\section*{Problem}

A collimated beam of tin ions (mass $M$) enters deuterium gas (molecular mass $m$) with energy $E_0=$ 1000 eV and is slowed to $E=$ 100 eV. The given masses are $M=$ 118.71 amu and $m=$ 4.028 amu, so that $\mu=m/M=$ 0.03393.

Premises: the gas molecules are at rest and have no internal excitation; collisions are elastic, binary and successive; no field acts between them; scattering is isotropic in the centre-of-mass frame at every energy. The polar angle $\Theta$ is measured from the initial beam direction, in radians, and $\langle\Theta^2\rangle$ is the mean square of this full angle, not of one projection.

\begin{enumerate}
\item[(a)] Find the energy ratio and the deflection in one collision. (3 marks)
\item[(b)] Show that for $\mu\to0$ at fixed $E_0/E$
\begin{equation}
\langle\Theta^2\rangle=\frac{m}{3M}\,\ln\frac{E_0}{E}.
\label{general}
\end{equation}
(6 marks)
\item[(c)] Replace the sphere of scattering directions by two cones and solve this model in closed form. (6 marks)
\item[(d)] Evaluate the model and compare it with \eqref{general}. (5 marks)
\end{enumerate}

\section*{Solution}

\subsection*{(a) One collision}

Let the ion move with speed $v$ along the unit vector $\mathbf e$. The centre of mass moves with velocity $v\mathbf e/(1+\mu)$, and the ion has speed $\mu v/(1+\mu)$ relative to it. An elastic collision turns this relative velocity into a new direction $\mathbf n$ and keeps its magnitude:
\begin{equation}
\mathbf v'=\frac{v}{1+\mu}\,(\mathbf e+\mu\mathbf n).
\end{equation}
With $c=\mathbf e\cdot\mathbf n=\cos\chi$, the energy ratio $f$ and the laboratory deflection $\theta$ are
\begin{equation}
f(c)=\frac{1+\mu^2+2\mu c}{(1+\mu)^2},\qquad
\cos\theta=\frac{1+\mu c}{\sqrt{1+\mu^2+2\mu c}},\qquad
\sin^2\theta=\frac{\mu^2(1-c^2)}{1+\mu^2+2\mu c}.
\label{kin}
\end{equation}
Check: by momentum conservation the molecule recoils with velocity $v(\mathbf e-\mathbf n)/(1+\mu)$. It carries the energy fraction $2\mu(1-c)/(1+\mu)^2$, which added to $f$ gives 1.

For small $\mu$,
\begin{equation}
-\ln f=2\mu(1-c)+O(\mu^2),\qquad
-\ln\cos\theta=\tfrac12\mu^2(1-c^2)+O(\mu^3).
\label{small}
\end{equation}

\subsection*{(b) The general statement}

Isotropy means that $c$ is uniform on $[-1,1]$ and the azimuth is uniform, independently in each collision. Hence $\langle c\rangle=0$ and $\langle c^2\rangle=1/3$, and \eqref{small} gives the means per collision
\begin{equation}
\langle-\ln f\rangle=2\mu+O(\mu^2),\qquad
\langle-\ln\cos\theta\rangle=\tfrac13\mu^2+O(\mu^3).
\label{means}
\end{equation}

\textbf{Number of collisions.} Let $N$ be the number of the collision at which the energy first reaches or passes below $E$, and let $L=\ln(E_0/E)$. The losses $-\ln f$ are independent, identically distributed and non-negative. Wald's identity therefore equates the mean total loss to $\langle N\rangle\langle-\ln f\rangle$. The total exceeds $L$ by at most one largest loss, $2\ln[(1+\mu)/(1-\mu)]=O(\mu)$, so
\begin{equation}
\langle N\rangle=\frac{L}{2\mu}+O(1).
\end{equation}
Half of all collisions have $c\le0$, and each of these removes at least $\ln[(1+\mu)^2/(1+\mu^2)]=2\mu+O(\mu^2)$ from $\ln E$. This bounds $N$ by the number of trials needed for a number of successes of order $1/\mu$, and thus $\langle N^2\rangle=O(\mu^{-2})$.

\textbf{Angle.} For uniform azimuths the addition theorem of Legendre polynomials gives, at fixed deflections $\theta_1,\dots,\theta_N$,
\begin{equation}
\langle P_l(\cos\Theta)\rangle=\prod_{i=1}^{N}P_l(\cos\theta_i).
\label{product}
\end{equation}
For $l=1$ the right side is $e^{-S}$ with $S=-\sum_i\ln\cos\theta_i$. Wald's identity and \eqref{means} give
\begin{equation}
\langle S\rangle=\frac{L}{2\mu}\,\frac{\mu^2}{3}+O(\mu^2)=\frac{\mu L}{6}+O(\mu^2).
\end{equation}
Since $0\le S-(1-e^{-S})\le S^2/2$ and $\langle S^2\rangle=O(\mu^4\langle N^2\rangle)=O(\mu^2)$, it follows that $\langle1-\cos\Theta\rangle=\mu L/6+O(\mu^2)$.

\textbf{From cosine to angle.} Put $x=1-\cos\Theta$. The series
\begin{equation}
\Theta^2=2\sum_{k=1}^{\infty}\frac{(2x)^k}{k^2\binom{2k}{k}}=2x+\frac{x^2}{3}+\dots
\label{series}
\end{equation}
has positive coefficients. So $(\Theta^2-2x)/x^2$ grows with $x$, from $1/3$ at $x=0$ to $(\pi^2-4)/4$ at $x=2$, and
\begin{equation}
2\langle x\rangle+\tfrac13\langle x^2\rangle\le\langle\Theta^2\rangle\le2\langle x\rangle+\tfrac{\pi^2-4}{4}\langle x^2\rangle .
\label{bounds}
\end{equation}
Because $x^2=\tfrac43-2P_1(\cos\Theta)+\tfrac23P_2(\cos\Theta)$, equation \eqref{product} yields $\langle x^2\rangle$. With $P_1(\cos\theta_i)=1-\tfrac12\sin^2\theta_i+\dots$ and $P_2(\cos\theta_i)=1-\tfrac32\sin^2\theta_i$, the terms linear in $\sin^2\theta_i$ cancel. The rest is $O(\mu^4\langle N^2\rangle)=O(\mu^2)$. Therefore $\langle\Theta^2\rangle=\mu L/3+O(\mu^2)$, which is \eqref{general}.

Gas density and cross-section fix the mean free path. They enter neither \eqref{kin} nor the distribution of $c$, so they drop out of \eqref{general}, even when the cross-section depends on energy. The ions are counted when they reach $E$, wherever this happens.

\subsection*{(c) The two-cone model}

Let $c$ take two values with probability $1/2$ each,
\begin{equation}
c_\pm=\pm\frac{1}{\sqrt3},
\end{equation}
and keep the azimuth uniform. Then $\langle c\rangle=0$ and $\langle c^2\rangle=1/3$, as for the full sphere. Part (b) used these two moments and the probability $1/2$ of $c\le0$, so \eqref{general} holds for this model too.

Consider the ions that have made $2n$ collisions, $n$ on each cone, in any order. Multiplying the two values of $f$ gives the energy ratio of a pair, and all these ions have the same energy:
\begin{equation}
E_n=E_0\,q^n,\qquad q=f(c_+)f(c_-)=\frac{1+\tfrac23\mu^2+\mu^4}{(1+\mu)^4}.
\label{En}
\end{equation}
The corresponding products of $P_1(\cos\theta)$ and $P_2(\cos\theta)$ are
\begin{equation}
A=\frac{1-\tfrac13\mu^2}{\sqrt{1+\tfrac23\mu^2+\mu^4}},\qquad
B=\frac{1-\tfrac43\mu^2}{1+\tfrac23\mu^2+\mu^4}.
\end{equation}
By \eqref{product}, every order of the collisions gives the same means,
\begin{equation}
\langle\cos\Theta\rangle=A^n,\qquad
\langle x^2\rangle=\tfrac43-2A^n+\tfrac23B^n .
\label{closed}
\end{equation}
Eliminating $n$ between \eqref{En} and \eqref{closed} leaves a power law without any expansion in $\mu$:
\begin{equation}
\langle\cos\Theta\rangle=\left(\frac{E_n}{E_0}\right)^{p},\qquad p=\frac{\ln A}{\ln q}.
\label{power}
\end{equation}

The expansions $\ln A=-\tfrac23\mu^2+O(\mu^4)$ and $\ln q=-4\mu+\tfrac83\mu^2+O(\mu^3)$ give
\begin{equation}
p=\frac{\mu}{6}\left(1+\frac{2\mu}{3}+O(\mu^2)\right).
\label{p}
\end{equation}
At fixed $E_n/E_0$, $2\langle x\rangle$ tends to $2p\ln(E_0/E_n)$, hence to $(\mu/3)\ln(E_0/E_n)$. Since $\ln B=-2\mu^2+O(\mu^4)=3\ln A+O(\mu^4)$, the linear terms in $\langle x^2\rangle$ cancel and leave $O(\mu^2)$. By \eqref{bounds} the model thus has the coefficient $m/(3M)$ of the general statement.

The plot below shows the exact exponent $p$ of the two-cone model, divided by its leading term $\mu/6$, against the mass ratio $\mu$, which alone determines it. The ratio tends to 1 as $\mu\to0$. At the mass ratio of tin in deuterium, $\mu=$ 0.03393, the first correction $1+2\mu/3$ lies close to the exact curve, which rises increasingly above it for heavier gas molecules.

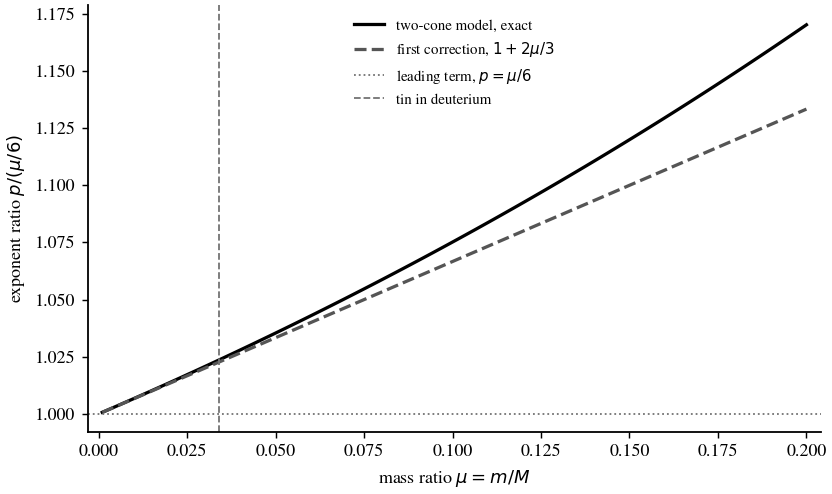

\subsection*{(d) Numbers and comparison}

\textbf{One pair.} For $n=1$ the mean needs one integral over the relative azimuth $\varphi$ of the two deflections:
\begin{equation}
\langle\Theta^2\rangle=\frac1\pi\int_0^\pi\arccos^2\!\left(\cos\theta_+\cos\theta_-+\sin\theta_+\sin\theta_-\cos\varphi\right)d\varphi .
\end{equation}
It equals 0.0015360, between the bounds 0.0015360 and 0.0015370 from \eqref{bounds}.

\textbf{The full slowing.} The energy 100 eV lies between the levels $E_n$ of two successive whole numbers $n$. The table gives the bounds \eqref{bounds} with \eqref{closed}, and the general statement \eqref{general} evaluated at the same $E_n$.

\begin{center}
\begin{tabular}{cccccc}
$n$ & collisions & $E_n$ (eV) & lower bound & upper bound & $(\mu/3)\ln(E_0/E_n)$\\
\hline
17 & 34 & 104.8 & 0.02606 & 0.02643 & 0.02552\\
18 & 36 & 91.75 & 0.02759 & 0.02801 & 0.02702
\end{tabular}
\end{center}

In both rows the model lies above the general statement. In the first row the excess is between 2.1 and 3.6 per cent. The exponent $p$ exceeds $\mu/6$ by 2.35 per cent, and the first correction $2\mu/3$ in \eqref{p} accounts for 2.26 per cent.

\textbf{Answer.} At 100 eV the general statement gives
\begin{equation}
\langle\Theta^2\rangle=\frac{m}{3M}\ln\frac{E_0}{E},
\end{equation}
with the value 0.02604 rad$^2$, a root-mean-square polar angle of 9.25 degrees. The two-cone model has the same leading coefficient, and its departure at the given mass ratio is of higher order in $m/M$.